# Yield and surface enrichment of chlorinated AlGaN under argon ions

At each **Predict** prompt, write down an answer before reading on.

## Problem

A flat film of Al$_x$Ga$_{1-x}$N with $x$ = 0.5 is etched in cycles. Each cycle consists of chlorination followed by Ar$^+$ bombardment at normal incidence, with current density $J$ = 0.1 mA/cm² for a time $t$ = 5 s.

Label aluminium A and gallium B. The dose $\Phi$ is the number of ions received per unit area, summed over all ion steps. A yield counts metal atoms removed per ion; nitrogen atoms are not counted.

The following parameters are assumed, so all numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Al yield of a chlorinated surface whose metal is all Al | $Y_A$ | 0.1 |
| Ga yield of a chlorinated surface whose metal is all Ga | $Y_B$ | 0.4 |
| Number density of metal atoms | $n$ | 4.5 × 10²² cm⁻³ |
| Thickness of the surface layer | $d$ | 0.25 nm |

The model rests on four premises.

1. Metal leaves from a uniformly mixed surface layer holding a fixed number $N_s=nd$ of metal atoms per unit area. Its Al fraction is $\theta$, and initially $\theta=x$.
2. An ion strikes an Al site with probability $\theta$ and a Ga site otherwise. On average it removes $\theta Y_A$ Al atoms and $(1-\theta)Y_B$ Ga atoms.
3. Each removed metal atom is replaced by one from the bulk, which is Al with probability $x$. There is no other exchange with the bulk. Nitrogen leaves along with the metal and does not limit the rate.
4. Chlorination restores the same reactive state in every cycle and neither removes nor redistributes metal. The ion step ends before the chlorine is depleted, so $Y_A$ and $Y_B$ are positive constants.

Find:

- (a) the steady total metal yield $Y$ and the steady surface Al fraction $x_s$;
- (b) the number of cycles needed for $x_s-\theta$ to fall below 0.01 of its initial value;
- (c) the steady etch depth per cycle and the total depth after 20 cycles;
- (d) the gain in $Y$ from doubling either $Y_A$ or $Y_B$.

## Solution

### Step 1. The fresh surface

**Predict.** The fresh surface holds equal numbers of Al and Ga atoms. Do the first ions remove equal numbers?

By premise 2, the total yield at surface composition $\theta$ is

$$y(\theta)=\theta Y_A+(1-\theta)Y_B. \tag{1}$$

At the start $\theta=x$, so the initial yield is the arithmetic mean

$$Y_0=xY_A+(1-x)Y_B.$$

Here $Y_0$ = 0.250 atoms per ion. The Al share of the departing metal is $xY_A/Y_0$ = 0.200, smaller than its share in the film. The first ions therefore remove more Ga than Al.

### Step 2. The aluminium balance

**Predict.** A small dose $d\Phi$ removes $y\,d\Phi$ metal atoms per unit area. How many Al atoms enter the layer, and how many leave it?

Premise 3 brings in $xy\,d\Phi$ Al atoms per unit area, while premise 2 takes out $\theta Y_A\,d\Phi$. The layer contains $N_s\theta$ Al atoms per unit area, so

$$N_s\frac{d\theta}{d\Phi}=x\,y(\theta)-\theta Y_A. \tag{2}$$

Both $N_s$ and $\Phi$ are numbers per area, which makes each side dimensionless. Inserting (1) and collecting the terms in $\theta$ gives

$$N_s\frac{d\theta}{d\Phi}=xY_B-D\theta,\qquad D=(1-x)Y_A+xY_B. \tag{3}$$

### Step 3. The steady state

**Predict.** Once $\theta$ has stopped changing, which has the bulk composition: the surface layer or the departing metal?

Set the left side of (2) to zero, and write $\theta=x_s$ and $Y=y(x_s)$. The Al balance follows, and subtracting it from (1) gives the Ga balance:

$$x_sY_A=xY,\qquad (1-x_s)Y_B=(1-x)Y.$$

The departing metal thus has the bulk composition. Divide the first equation by $Y_A$ and the second by $Y_B$, then add them. The surface fractions sum to one:

$$1=Y\left(\frac{x}{Y_A}+\frac{1-x}{Y_B}\right).$$

Under premises 1 to 4, steady removal therefore obeys

$$\boxed{Y=\frac{1}{\dfrac{x}{Y_A}+\dfrac{1-x}{Y_B}},\qquad x_s=\frac{xY}{Y_A}} \tag{4}$$

The steady yield is the harmonic mean of the two yields, weighted by the bulk fractions. Equivalent forms are $Y=Y_AY_B/D$ and $x_s=xY_B/D$.

**Answer (a).**

$Y$ = 1/(0.5/0.1 + 0.5/0.4) = **0.160 metal atoms per ion**,

$x_s$ = 0.5 × 0.160/0.1 = **0.800**.

### Step 4. The direction of the change

**Predict.** Here $Y$ is below $Y_0$. Would it lie above $Y_0$ if Al were the metal with the higher yield?

Put each difference over the denominator $D$:

$$x_s-x=\frac{x(1-x)(Y_B-Y_A)}{D},\qquad Y_0-Y=\frac{x(1-x)(Y_B-Y_A)^2}{D}.$$

For $0<x<1$, the first expression shows that the surface becomes enriched in the metal with the lower yield. The second is positive whenever the yields differ, so $Y<Y_0$ whichever metal leaves more readily.

The steady yield $Y$ is compared with the fresh-surface yield $Y_0$ in the plot, as the bulk Al fraction $x$ varies at fixed $Y_A$ = 0.1 and $Y_B$ = 0.4. The two agree only for pure GaN and pure AlN: in between, $Y_0$ falls along a straight line, while $Y$ sags below it and drops most steeply at small $x$. For the given film, $x$ = 0.5, the enrichment of the surface in Al lowers the yield from 0.250 to 0.160 metal atoms per ion.

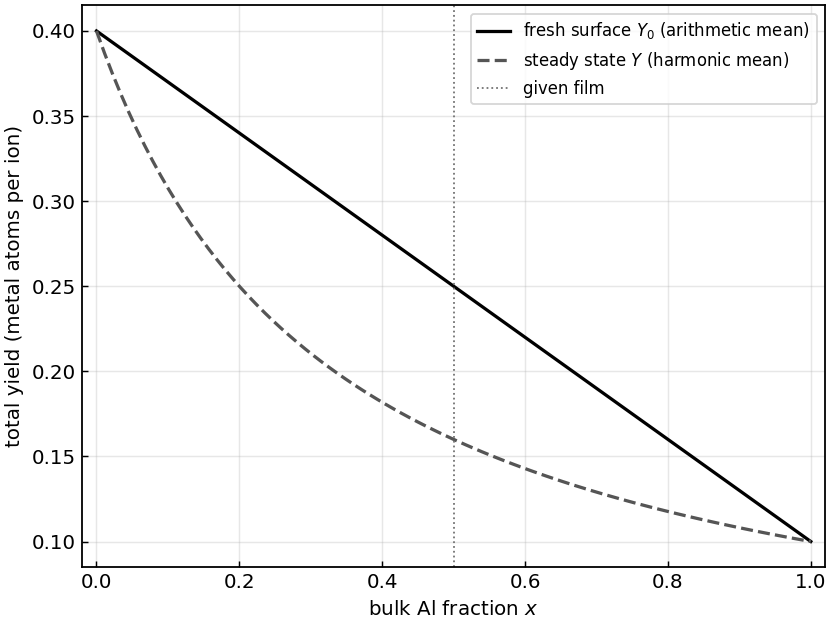

The harmonic mean arises because the numbers of ions needed add. Removing one Al atom takes on average $1/Y_A$ = 10 ions on Al sites, and removing one Ga atom takes $1/Y_B$ = 2.50 ions on Ga sites. Removal in the bulk proportions takes $x/Y_A+(1-x)/Y_B$ = 6.25 ions per metal atom.

### Step 5. The approach to the steady state

**Predict.** Does a thicker surface layer change the final composition, the dose needed to reach it, or both?

Since $xY_B=Dx_s$, equation (3) reads $N_s\,d\theta/d\Phi=-D(\theta-x_s)$. With $\theta(0)=x$, its solution is

$$\theta(\Phi)=x_s-(x_s-x)\,e^{-\Phi/\Phi_0},\qquad \Phi_0=\frac{N_s}{D}. \tag{5}$$

Because $D>0$, the composition relaxes to $x_s$. A thicker layer raises $\Phi_0$ in proportion and leaves (4) unchanged.

For the given film, $D$ = 0.250, and

$N_s$ = (4.5 × 10²² cm⁻³)(2.5 × 10⁻⁸ cm) = 1.125 × 10¹⁵ cm⁻²,

$\Phi_0$ = (1.125 × 10¹⁵ cm⁻²)/0.250 = 4.50 × 10¹⁵ cm⁻².

Each ion carries one elementary charge $q$, so the dose per cycle is

$\Phi_c=Jt/q$ = (1.0 × 10⁻⁴ A/cm²)(5 s)/(1.602 × 10⁻¹⁹ C) = 3.12 × 10¹⁵ cm⁻².

By premise 4, $\theta$ carries over from one ion step to the next, so after $k$ cycles $\Phi=k\Phi_c$. Equations (5) and (1) then give:

| Cycles $k$ | Surface Al fraction $\theta$ | Yield $y$ | Al share of departing metal $\theta Y_A/y$ |
|---|---|---|---|
| 0 | 0.500 | 0.250 | 0.200 |
| 1 | 0.650 | 0.205 | 0.317 |
| 2 | 0.725 | 0.182 | 0.397 |
| 4 | 0.781 | 0.166 | 0.472 |
| steady | 0.800 | 0.160 | 0.500 |

**Answer (b).** The gap $x_s-\theta$ falls below a fraction $\varepsilon$ of its initial value when $k>(\Phi_0/\Phi_c)\ln(1/\varepsilon)$. With $\varepsilon$ = 0.01, this requires $k$ > 1.44 × 4.61 = 6.64, which first holds after **7 cycles**.

### Step 6. The etched depth

**Predict.** Is the total depth larger or smaller than the number of cycles times the steady depth per cycle?

Removing $y\,d\Phi$ metal atoms per unit area lowers the surface by $y\,d\Phi/n$. Substituting (5) into (1) gives $y=Y+(Y_0-Y)e^{-\Phi/\Phi_0}$, and integration from zero dose gives the depth

$$h(\Phi)=\frac{Y\Phi}{n}+\frac{(Y_0-Y)\Phi_0}{n}\left(1-e^{-\Phi/\Phi_0}\right). \tag{6}$$

The second term is positive by Step 4, so the total depth exceeds the steady estimate.

**Answer (c).** The steady depth per cycle is

$Y\Phi_c/n$ = 0.160 × (3.12 × 10¹⁵ cm⁻²)/(4.5 × 10²² cm⁻³) = 1.11 × 10⁻⁸ cm = **0.111 nm**.

After 20 cycles, the two terms of (6) give

$h$ = 2.22 nm + 0.09 nm = **2.31 nm**.

### Step 7. Which yield controls the rate?

**Predict.** Which raises the steady yield more: doubling the low Al yield or doubling the high Ga yield?

Differentiating (4) gives

$$\frac{\partial\ln Y}{\partial\ln Y_A}=\frac{xY}{Y_A}=x_s,\qquad \frac{\partial\ln Y}{\partial\ln Y_B}=1-x_s.$$

A small relative change in either yield is weighted by that metal's surface fraction, so on this Al-rich surface $Y_A$ has the greater effect. For a doubling, evaluate (4) again.

**Answer (d).** Doubling $Y_A$ gives $Y$ = 0.267, a gain of **66.7 %**. Doubling $Y_B$ gives $Y$ = 0.178, a gain of **11.1 %**. Since $x_s<1$, equation (4) also implies $Y<Y_A/x$: with the assumed Al yield, no increase in the Ga yield can lift the steady yield above 0.200 metal atoms per ion.